\section*{Pressure law for equilibrium-limited volatilisation selectivity}

\subsection*{Premises and notation}

Two solids $\mathrm M_i$ ($i=1,2$) are volatilised by a gaseous etchant X according to
\begin{equation}\label{eq:rxn}
\mathrm M_i(\mathrm s)+a_i\,\mathrm X(\mathrm g)\longrightarrow b_i\,\mathrm P_i(\mathrm g).
\end{equation}
The reaction is written for one formula unit of the solid, which occupies the volume $V_i$. Every pressure $p$ is a pure number, the pressure divided by the standard pressure $p^\circ=100$ kPa; a pressure quoted in pascals is $p\,p^\circ$. The following premises hold throughout.

\begin{enumerate}
\item The gases are ideal. Each solid is a pure phase of unit activity and fixed volume per formula unit. No other condensed phase forms, and no reaction takes place besides those written.
\item The chamber is in a steady state at temperature $T$ and total pressure $p_t$. The feed brings $N$ molecules per unit time and has the etchant partial pressure $p_X$, so that its etchant fraction is $y=p_X/p_t$. Unless a problem says otherwise, the rest of the feed is an inert carrier.
\item The exhaust is equilibrated: the gas that leaves is in chemical equilibrium with each solid in the chamber.
\item Each solid exposes the same area $A$ and recedes uniformly at the etch rate $v_i$. The selectivity is $S=v_1/v_2$. Unless a problem says otherwise, the solids are exposed in separate runs with the same feed, temperature and total pressure.
\end{enumerate}

The index $i$ is dropped where a single solid is considered.

\subsection*{Problem 1. The equilibrium product pressure}

The exhaust contains the etchant at the partial pressure $p_X'$. Find the partial pressure $p_P$ of the product of reaction \eqref{eq:rxn}.

\paragraph{Solution.}
The chemical potential per molecule of an ideal gas $j$ is $\mu_j=\mu_j^\circ+k_BT\ln p_j$, and that of the solid is $\mu_M^\circ$. Removing one formula unit changes the Gibbs energy by
\begin{equation}
\Delta G=b\mu_P-a\mu_X-\mu_M^\circ
=\Delta G^\circ+k_BT\ln\frac{p_P^{\,b}}{(p_X')^{a}},
\end{equation}
where $\Delta G^\circ=b\mu_P^\circ-a\mu_X^\circ-\mu_M^\circ$. At equilibrium $\Delta G=0$, which gives the law of mass action
\begin{equation}\label{eq:K}
\frac{p_P^{\,b}}{(p_X')^{a}}=K,\qquad K=\exp\left(-\frac{\Delta G^\circ}{k_BT}\right).
\end{equation}
Taking the $b$-th root,
\begin{equation}\label{eq:pP}
p_P=K^{1/b}\,(p_X')^{r},\qquad r=\frac ab .
\end{equation}
The exponent $r$ is the number of etchant molecules consumed per product molecule formed. Likewise $K^{1/b}$ contains $\Delta G^\circ/b$, the standard Gibbs energy change per product molecule.

\subsection*{Problem 2. From the exhaust to the etch rate}

The conversion $x$ is the fraction of the fed etchant that reacts.
(a) Express the etch rate through $x$, and find the equation that fixes $x$.
(b) Find the etch rate in the limit of low conversion.

\paragraph{Solution.}
(a) Let $n$ formula units be removed per unit time. They consume $an$ of the $yN$ etchant molecules fed, so $x=an/(yN)$. They free the volume $nV$ over the area $A$, so
\begin{equation}\label{eq:v}
v=\frac{Vn}{A}=\frac{VNy}{aA}\,x .
\end{equation}
Each formula unit removed adds $b-a$ molecules to the gas. The exhaust flow is therefore $N+(b-a)n=ND$, with
\begin{equation}\label{eq:D}
D=1-\left(1-\frac1r\right)yx .
\end{equation}
A partial pressure in the exhaust is $p_t$ times the share of that species in the flow:
\begin{equation}\label{eq:exhaust}
p_P=p_t\,\frac{bn}{ND}=\frac{x\,p_X}{rD},\qquad
p_X'=p_t\,\frac{yN-an}{ND}=\frac{(1-x)\,p_X}{D}.
\end{equation}
Inserting both into Eq.~\eqref{eq:pP} and multiplying by $rD/p_X$ gives the balance
\begin{equation}\label{eq:balance}
x=x_0\,(1-x)^{r}D^{1-r},\qquad x_0=r\,K^{1/b}\,p_X^{\,r-1}.
\end{equation}

(b) For $x\to0$ both $1-x$ and $D$ tend to 1, so $x/x_0\to1$. Thus $x_0$ is the conversion in the low-conversion limit. Putting $x=x_0$ and $y=p_X/p_t$ into Eq.~\eqref{eq:v} gives
\begin{equation}\label{eq:v0}
v_0=\frac{N}{Ap_t}\,\frac Vb\,K^{1/b}\,p_X^{\,a/b}.
\end{equation}
The factor $N/(Ap_t)$ belongs to the chamber. The factor $V/b$ is the volume of solid carried away by one product molecule, and the remaining factor is the equilibrium product pressure at the feed pressure of the etchant. No rate constant appears, because premise 3 fixes the composition of the exhaust and the flow fixes how fast it is carried off.

\subsection*{Problem 3. The pressure law}

(a) Find the selectivity $S_0$ at low conversion.
(b) Find its dependence on pressure and temperature, and the pressure at which the two solids etch equally fast.
(c) Show that $S_0$ does not depend on the choice of formula unit or of standard pressure.
(d) Treat the case in which both solids lie in one chamber and their products are different gases.

\paragraph{Solution.}
(a) Write Eq.~\eqref{eq:v0} for each solid and divide. The factor $N/(Ap_t)$ cancels, and
\begin{equation}\label{eq:law}
\boxed{\,S_0=\frac{V_1b_2}{V_2b_1}\,K_1^{1/b_1}\,K_2^{-1/b_2}\,p_X^{\,a_1/b_1-a_2/b_2}\,}
\end{equation}
This is the pressure law. It rests on premises 1 to 4 and on low conversion in both runs. If the exposed areas $A_1$ and $A_2$ differ, Eq.~\eqref{eq:law} is the ratio of the volumes removed, and the ratio of etch rates is larger or smaller by the factor $A_2/A_1$.

(b) Write $S_0=C\,p_X^{\,m}$, where $C$ collects the factors that do not contain the pressure. Then
\begin{equation}\label{eq:slope}
\left(\frac{\partial\ln S_0}{\partial\ln p_X}\right)_T=m=\frac{a_1}{b_1}-\frac{a_2}{b_2}.
\end{equation}
The slope is set by the stoichiometry. Raising the etchant pressure favours the solid that consumes more etchant per product molecule. If $m=0$, the selectivity is independent of $p_X$. If $m\neq0$, it equals 1 at
\begin{equation}\label{eq:cross}
p_*=C^{-1/m},
\end{equation}
and the order of the two etch rates reverses there, provided that both conversions are low at $p_*$.

The van 't Hoff equation reads $d\ln K_i/dT=\Delta H_i^\circ/(k_BT^2)$, with $\Delta H_i^\circ$ the standard reaction enthalpy per formula unit. It gives
\begin{equation}
\left(\frac{\partial\ln S_0}{\partial T}\right)_{p_X}
=\frac{1}{k_BT^2}\left(\frac{\Delta H_1^\circ}{b_1}-\frac{\Delta H_2^\circ}{b_2}\right).
\end{equation}
Heating favours the solid with the algebraically larger reaction enthalpy per product molecule.

(c) Take a formula unit $\lambda$ times as large. Then $V$, $a$, $b$ and $\Delta G^\circ$ are multiplied by $\lambda$, and $K$ becomes $K^\lambda$. The three combinations $V/b$, $a/b$ and $K^{1/b}$ are unchanged, and so is $S_0$.

Now take a standard pressure $\lambda$ times as large. Every $p$ becomes $p/\lambda$, and by Eq.~\eqref{eq:K} the constant $K$ becomes $\lambda^{a-b}K$. The product $K^{1/b}p_X^{\,r}$ is multiplied by $\lambda^{r-1}\lambda^{-r}=1/\lambda$. This factor is the same for both solids and cancels in $S_0$.

(d) Both products leave in the same exhaust flow $N_{\mathrm{out}}$ and are in equilibrium with the same etchant pressure $p_X'$. Hence $n_i=N_{\mathrm{out}}\,p_{P_i}/(b_ip_t)$, and Eq.~\eqref{eq:pP} gives
\begin{equation}\label{eq:shared}
S=\frac{V_1b_2}{V_2b_1}\,\frac{p_{P_1}}{p_{P_2}}=C\,(p_X')^{m}
\end{equation}
at any conversion. When the total conversion by both solids tends to zero, $p_X'\to p_X$ and Eq.~\eqref{eq:law} is recovered.

\subsection*{Problem 4. How low the conversion has to be}

(a) For $r\ge1$, show that Eq.~\eqref{eq:balance} has a single root in $0<x<1$, and bound $S/S_0$ for separate runs.

(b) Consider two model solids with the assumed stoichiometries $a_1=2$, $b_1=1$ and $a_2=3$, $b_2=2$. Their assumed volumes are $V_1=20$ \AA$^3$ and $V_2=50$ \AA$^3$, and their assumed equilibrium constants are $K_1=1$ and $K_2=0.0001$. The total pressure is $100$ kPa. Find $S_0$ and $p_*$, and compare $S_0$ with the solution of the full balance.

\paragraph{Solution.}
(a) Write $D=1-\kappa x$ with $\kappa=(1-1/r)y$. For $r\ge1$ and $y\le1$ we have $0\le\kappa<1$. The balance can be arranged as
\begin{equation}
x_0=\frac{x}{1-x}\left(\frac{1-\kappa x}{1-x}\right)^{r-1}.
\end{equation}
The first factor rises from 0 to infinity on $0<x<1$. The ratio in parentheses starts at 1 and has the positive derivative $(1-\kappa)/(1-x)^2$. The right-hand side therefore takes every positive value once, and the root is unique.

Since $1-x\le D\le1$ and $1-r\le0$, we have $1\le D^{1-r}\le(1-x)^{1-r}$. Equation~\eqref{eq:balance} then gives
\begin{equation}
(1-x)^{r}\le\frac{x}{x_0}\le1-x .
\end{equation}
The right-hand inequality shows that $x<x_0$. If $x_0<1$, it follows that $(1-x_0)^r<x/x_0<1$. By Eq.~\eqref{eq:v} each etch rate is proportional to its conversion, so
\begin{equation}\label{eq:ratio}
\frac{S}{S_0}=\frac{x_1/x_{0,1}}{x_2/x_{0,2}} .
\end{equation}
For $r_1,r_2\ge1$ and $x_{0,1},x_{0,2}<1$ this yields
\begin{equation}\label{eq:bounds}
(1-x_{0,1})^{r_1}<\frac{S}{S_0}<(1-x_{0,2})^{-r_2}.
\end{equation}
The error of the pressure law can thus be bounded from the two numbers $x_{0,i}$, without solving the balance.

(b) Here $r_1=2$ and $r_2=3/2$, so $m=1/2$ and
\begin{equation}
S_0=\frac{2V_1}{V_2}\,\frac{K_1}{K_2^{1/2}}\,p_X^{1/2}=80\;p_X^{1/2}.
\end{equation}
A fourfold etchant pressure doubles $S_0$. Equation~\eqref{eq:cross} puts the reversal at $15.6$ Pa: solid 2 etches faster below this pressure and solid 1 above it. The limiting conversions are $x_{0,1}=2K_1p_X$ and $x_{0,2}=\tfrac32(K_2p_X)^{1/2}$. In the table, $S/S_0$ comes from the roots of Eq.~\eqref{eq:balance} and the bounds come from Eq.~\eqref{eq:bounds}.

\begin{center}
\begin{tabular}{ccccccc}
$p_Xp^\circ$ (Pa) & $x_{0,1}$ & $x_{0,2}$ & $S_0$ & lower bound & $S/S_0$ & upper bound\\
\hline
$10$ & $2.00 \times 10^{-4}$ & $1.50 \times 10^{-4}$ & $0.800$ & $0.9996$ & $0.9998$ & $1.0002$\\
$100$ & $0.00200$ & $4.74 \times 10^{-4}$ & $2.53$ & $0.9960$ & $0.9967$ & $1.0007$\\
$1000$ & $0.0200$ & $0.00150$ & $8$ & $0.9604$ & $0.9641$ & $1.0023$
\end{tabular}
\end{center}

In each row the full result lies between the bounds. Among the three pressures, the departure from the law is largest at the highest, where $x_{0,1}$ is largest.

\subsection*{Problem 5. Reactions with more than one product}

Extend the pressure law to the following cases.

(a) A formula unit gives $\nu_j$ molecules of each of several gases $j$, none of which is in the feed.

(b) The reactions are $\mathrm M_i+a_i\mathrm X\to b_i\mathrm P_i+c_i\mathrm W$, and the common co-product W is fed at the partial pressure $p_W$.

(c) The reactions are those of (b), with equal coefficients $a$, $b$, $c$ for the two solids and different gases $\mathrm P_1$ and $\mathrm P_2$, and both solids lie in one chamber.

\paragraph{Solution.}
(a) Let $b=\sum_j\nu_j$ be the total number of product molecules and $p_P$ their total pressure. The products leave in the proportions in which they are formed, so $p_j=(\nu_j/b)\,p_P$. The law of mass action becomes
\begin{equation}
K=\frac{\prod_jp_j^{\,\nu_j}}{(p_X')^{a}}
=\frac{p_P^{\,b}}{(p_X')^{a}}\prod_j\left(\frac{\nu_j}{b}\right)^{\nu_j}.
\end{equation}
This is Eq.~\eqref{eq:K} with $K$ replaced by
\begin{equation}\label{eq:Ktilde}
\tilde K=K\prod_j\left(\frac{b}{\nu_j}\right)^{\nu_j}.
\end{equation}
Equations~\eqref{eq:v} to \eqref{eq:exhaust} count product molecules without regard to their kind and are unchanged. For separate runs, the balance \eqref{eq:balance}, the law \eqref{eq:law} and the bounds \eqref{eq:bounds} therefore hold with $\tilde K_i$ in place of $K_i$.

(b) Now $b_i$ counts the molecules of $\mathrm P_i$ alone. With $p_W'$ the pressure of W in the exhaust, mass action gives
\begin{equation}\label{eq:withW}
p_{P_i}^{\,b_i}=K_i\,(p_X')^{a_i}\,(p_W')^{-c_i}.
\end{equation}
The reaction adds $c_in_i$ molecules of W per unit time to the $Np_W/p_t$ that are fed. The relative increase is
\begin{equation}\label{eq:w}
w_i=\frac{c_i}{a_i}\,\frac{p_X}{p_W}\,x_i .
\end{equation}
When both $x_i$ and $w_i$ tend to zero, the exhaust flow tends to $N$, and $p_X'\to p_X$ and $p_W'\to p_W$. The low-conversion results of Problems 2 and 3 then hold with $K_ip_W^{-c_i}$ in place of $K_i$:
\begin{equation}\label{eq:lawW}
S_0=\frac{V_1b_2}{V_2b_1}\,K_1^{1/b_1}K_2^{-1/b_2}\,
p_X^{\,a_1/b_1-a_2/b_2}\;p_W^{\,c_2/b_2-c_1/b_1}.
\end{equation}

(c) In one chamber both equilibria share $p_X'$ and $p_W'$. With equal coefficients these pressures cancel when Eq.~\eqref{eq:withW} for solid 1 is divided by that for solid 2. The first equality of Eq.~\eqref{eq:shared} then gives
\begin{equation}\label{eq:side}
S=\frac{V_1}{V_2}\left(\frac{K_1}{K_2}\right)^{1/b}
\end{equation}
at any conversion, whether or not W is fed.

\subsection*{Problem 6. SiO$_2$ and TiO$_2$ in dry HF vapour}

Model the exposure of SiO$_2$ (solid 1) and TiO$_2$ (solid 2) to HF vapour by the assumed reactions
\begin{align}
\mathrm{SiO_2(s)}+4\,\mathrm{HF(g)}&\longrightarrow\mathrm{SiF_4(g)}+2\,\mathrm{H_2O(g)},\label{eq:Si}\\
\mathrm{TiO_2(s)}+4\,\mathrm{HF(g)}&\longrightarrow\mathrm{TiF_4(g)}+2\,\mathrm{H_2O(g)},\label{eq:Ti}
\end{align}
under premises 1 to 4, with HF taken as a monomeric gas. At $T=600$ K the equilibrium constants are assumed to be $K_1=10000$ and $K_2=0.001$, and the volume per formula unit of SiO$_2$ is assumed to be $V_1=45$ \AA$^3$. The rates and selectivities below rest on these assumed parameters and are those of the model.

Take TiO$_2$ as rutile, with two formula units in a tetragonal cell. Its lattice constants at $295$ K are $a_L=4.59308$ \AA{} and $c_L=2.95889$ \AA{} (compiled values listed by Burdett, 1987), and the cell is assumed to keep this size at $T$. The feed is $0.0001$ mol/s of carrier and HF, the total pressure is $100$ kPa, and each oxide exposes $10$ cm$^2$ in a run of its own.

(a) Find $S_0$ and its pressure exponent.
(b) Find the HF pressure up to which both $x_{0,i}$ stay at or below $0.05$.
(c) Find the selectivity from the full balance.

\paragraph{Solution.}
(a) The volume per formula unit of rutile is
\begin{equation}
V_2=\tfrac12a_L^2c_L=31.2\ \text{\AA}^3,
\end{equation}
so $V_1/V_2=1.44$. Each reaction gives one molecule of fluoride and two of water, and the feed contains neither. Problem 5(a) applies with $a=4$, $b=3$, $r=4/3$ and
\begin{equation}
\tilde K_i=3\left(\tfrac32\right)^2K_i=\tfrac{27}{4}K_i .
\end{equation}
Equation~\eqref{eq:v0} becomes
\begin{equation}
v_{0,i}=\frac{NV_i}{Ap_t}\left(\frac{K_i}{4}\right)^{1/3}p_X^{4/3}.
\end{equation}
Both rates rise with the same power of the HF pressure, so $m=0$. The factor $27/4$ cancels in the ratio, and
\begin{equation}\label{eq:dry}
S_0^{\mathrm{dry}}=\frac{V_1}{V_2}\left(\frac{K_1}{K_2}\right)^{1/3}=311.
\end{equation}

(b) By Eq.~\eqref{eq:balance},
\begin{equation}\label{eq:x0dry}
x_{0,i}=\tfrac43\left(\tfrac{27}{4}K_i\right)^{1/3}p_X^{1/3}=(16K_ip_X)^{1/3}.
\end{equation}
Since $K_1>K_2$, the limit is set by SiO$_2$. The condition $x_{0,1}\le\varepsilon$ means $p_X\le\varepsilon^3/(16K_1)$. For $\varepsilon=0.05$ this is an HF pressure of $7.81 \times 10^{-5}$ Pa. Up to that pressure Eq.~\eqref{eq:bounds} guarantees $S/S_0>(1-\varepsilon)^{4/3}=0.934$.

(c) With $r=4/3$, Eqs.~\eqref{eq:D} and \eqref{eq:balance} give
\begin{equation}\label{eq:fulldry}
x_i=x_{0,i}\,(1-x_i)^{4/3}\left(1-\tfrac14yx_i\right)^{-1/3}.
\end{equation}
The coefficients $a_i$ are equal, so Eq.~\eqref{eq:v} gives $S=(V_1/V_2)(x_1/x_2)$. The roots are listed in the table.

\begin{center}
\begin{tabular}{cccccc}
$p_Xp^\circ$ (Pa) & $x_{0,1}$ & $x_1$ & $x_{0,2}$ & $x_2$ & $S$\\
\hline
$0.0001$ & $0.0543$ & $0.0507$ & $2.52 \times 10^{-4}$ & $2.52 \times 10^{-4}$ & $290$\\
$0.01$ & $0.252$ & $0.190$ & $0.00117$ & $0.00117$ & $235$\\
$1$ & $1.17$ & $0.484$ & $0.00543$ & $0.00539$ & $129$\\
$100$ & $5.43$ & $0.769$ & $0.0252$ & $0.0244$ & $45.5$
\end{tabular}
\end{center}

The selectivity falls from row to row. Since $S_0$ is constant, this variation is that of the ratio \eqref{eq:ratio}. In the last two rows $x_{0,1}>1$: the low-conversion rate would consume more HF than the feed supplies, and Eq.~\eqref{eq:dry} does not apply. At $100$ Pa the full balance gives $v_1=0.521$ nm/s and $v_2=0.0115$ nm/s.

The selectivity from the full balance approaches $S_0^{\mathrm{dry}}=311$ only at the lowest HF pressures and falls steadily to 45.5 at 100 Pa, as the figure shows for separate dry runs at $T=600$ K and a total pressure of 100 kPa. The lower bound $S_0^{\mathrm{dry}}(1-x_{0,1})^{4/3}$ from Eq.~\eqref{eq:bounds} follows it closely up to the first vertical line, where $x_{0,1}=\varepsilon=0.05$. The bound vanishes at the second line, where $x_{0,1}=1$ at 0.625 Pa, and is drawn as zero beyond it.

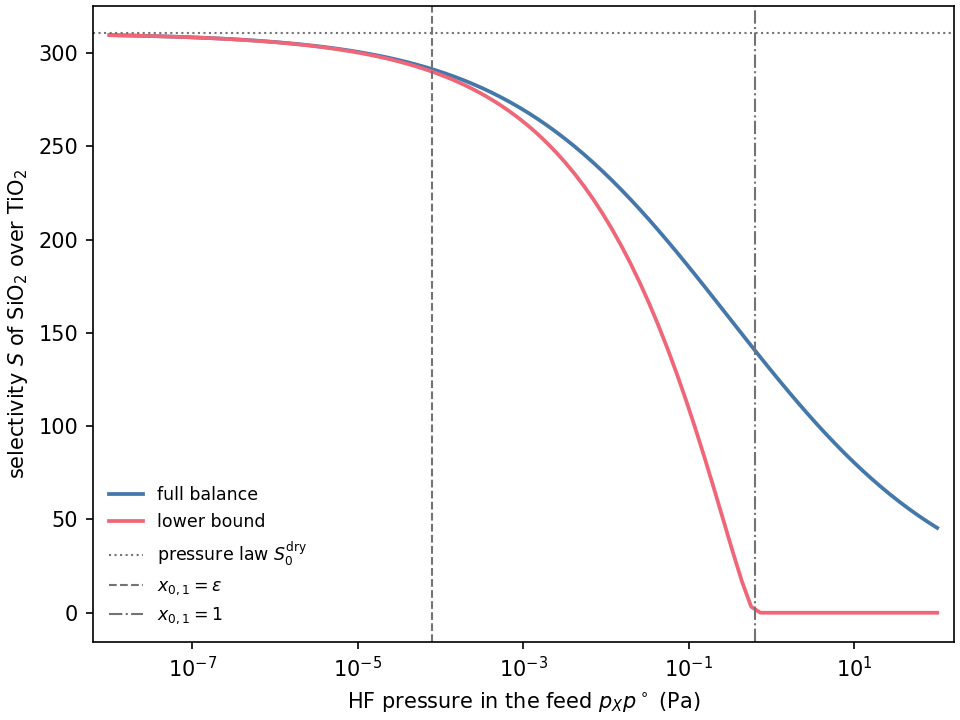

\subsection*{Problem 7. SiO$_2$ and TiO$_2$ at a common water pressure}

Keep the model of Problem 6.

(a) Part of the carrier is replaced by water vapour at a partial pressure of $10$ kPa. Find the etch rates and the selectivity at low conversion.
(b) Test the result against the full balance at HF pressures from $50$ to $200$ Pa.
(c) Find the selectivity when the two oxides lie side by side in one chamber, and the etch rate of TiO$_2$ in that arrangement for dry HF at $100$ Pa.

\paragraph{Solution.}
(a) Water is now a fed co-product. Problem 5(b) applies to reactions \eqref{eq:Si} and \eqref{eq:Ti} with $a_i=4$, $b_i=1$ and $c_i=2$. Replacing $K_i$ by $K_i/p_W^2$ in Eqs.~\eqref{eq:balance} and \eqref{eq:v0} gives
\begin{equation}\label{eq:wetrate}
x_{0,i}=\frac{4K_ip_X^3}{p_W^2},\qquad
v_{0,i}=\frac{NV_i}{Ap_t}\,\frac{K_ip_X^4}{p_W^2}.
\end{equation}
Doubling the HF pressure multiplies each rate by 16, and doubling the water pressure divides each by 4. Both pressure exponents in Eq.~\eqref{eq:lawW} vanish, so
\begin{equation}\label{eq:wet}
S_0^{\mathrm{wet}}=\frac{V_1}{V_2}\,\frac{K_1}{K_2}=1.44 \times 10^{7}.
\end{equation}

This exceeds the dry value \eqref{eq:dry} by the factor $(K_1/K_2)^{2/3}=4.64 \times 10^{4}$, which follows from the water pressures. By Eq.~\eqref{eq:withW}, each fluoride pressure is inversely proportional to the square of the water pressure in the exhaust. In separate dry runs at low conversion each oxide supplies its own water, at a pressure proportional to $K_i^{1/3}$. The ratio of the fluoride pressures is then $K_1/K_2$ divided by $(K_1/K_2)^{2/3}$. Feeding the water makes its pressure the same in both runs and removes this divisor.

(b) Four gas molecules still give three, so $D=1-\tfrac14yx_i$. The exhaust pressures of fluoride, water and HF are
\begin{equation}
p_{P_i}=\frac{x_ip_X}{4D},\qquad
p_W'=\frac{p_W(1+w_i)}{D},\qquad
p_X'=\frac{(1-x_i)p_X}{D},
\end{equation}
with $w_i=x_ip_X/(2p_W)$ from Eq.~\eqref{eq:w}. Inserting them into Eq.~\eqref{eq:withW} gives
\begin{equation}\label{eq:fullwet}
x_i=x_{0,i}\,\frac{(1-x_i)^4}{D\,(1+w_i)^2}.
\end{equation}
The table lists the low-conversion values \eqref{eq:wetrate}, together with $S/S_0$ from Eq.~\eqref{eq:ratio} and the roots of Eq.~\eqref{eq:fullwet}.

\begin{center}
\begin{tabular}{ccccc}
$p_Xp^\circ$ (Pa) & $x_{0,1}$ & $v_{0,1}$ (nm/s) & $v_{0,2}$ (nm/s) & $S/S_0$\\
\hline
$50$ & $5.00 \times 10^{-4}$ & $1.69 \times 10^{-4}$ & $1.17 \times 10^{-11}$ & $0.998$\\
$100$ & $0.00400$ & $0.00271$ & $1.88 \times 10^{-10}$ & $0.984$\\
$200$ & $0.0320$ & $0.0434$ & $3.01 \times 10^{-9}$ & $0.890$
\end{tabular}
\end{center}

At the highest of these pressures $w_1=2.85 \times 10^{-4}$, which is smaller than the conversion $x_1=0.0285$. Over the table the low-conversion rates rise by the factor $256$, while the selectivity from the full balance stays within $11$ percent of Eq.~\eqref{eq:wet}. At $100$ Pa of HF, the added water lowers the conversion by SiO$_2$ from $0.769$ to $0.00394$.

(c) Equation~\eqref{eq:side} applies with $b=1$ and gives $S=(V_1/V_2)(K_1/K_2)$ at any conversion, with or without water in the feed.

For the rate, add Eq.~\eqref{eq:withW} for the two oxides. The total fluoride pressure obeys the law of mass action with the constant $K_1+K_2$, and with a dry feed the water pressure is twice the total fluoride pressure. The total conversion $x$ therefore solves Eqs.~\eqref{eq:x0dry} and \eqref{eq:fulldry} with $K_1+K_2$ in place of $K_i$, which gives $x=0.769$ at $100$ Pa. TiO$_2$ accounts for the share $K_2/(K_1+K_2)$ of it, so by Eq.~\eqref{eq:v}
\begin{equation}
v_2=\frac{V_2Ny}{4A}\,\frac{K_2}{K_1+K_2}\,x=3.61 \times 10^{-8}\ \mathrm{nm/s}.
\end{equation}
This is $3.15 \times 10^{-6}$ times the rate of TiO$_2$ exposed alone to the same feed. The reaction of SiO$_2$ consumes HF and releases water, and by Eq.~\eqref{eq:withW} both changes lower the pressure of TiF$_4$.

The two oxides have the same stoichiometry in this model, so the exponent of the HF pressure in the selectivity law is zero. At low conversion the selectivity of SiO$_2$ over TiO$_2$ is $311$ in separate dry runs and $1.44 \times 10^{7}$ in separate runs at a water pressure fixed by the feed. For oxides side by side in an equilibrated gas, the latter value holds at any conversion.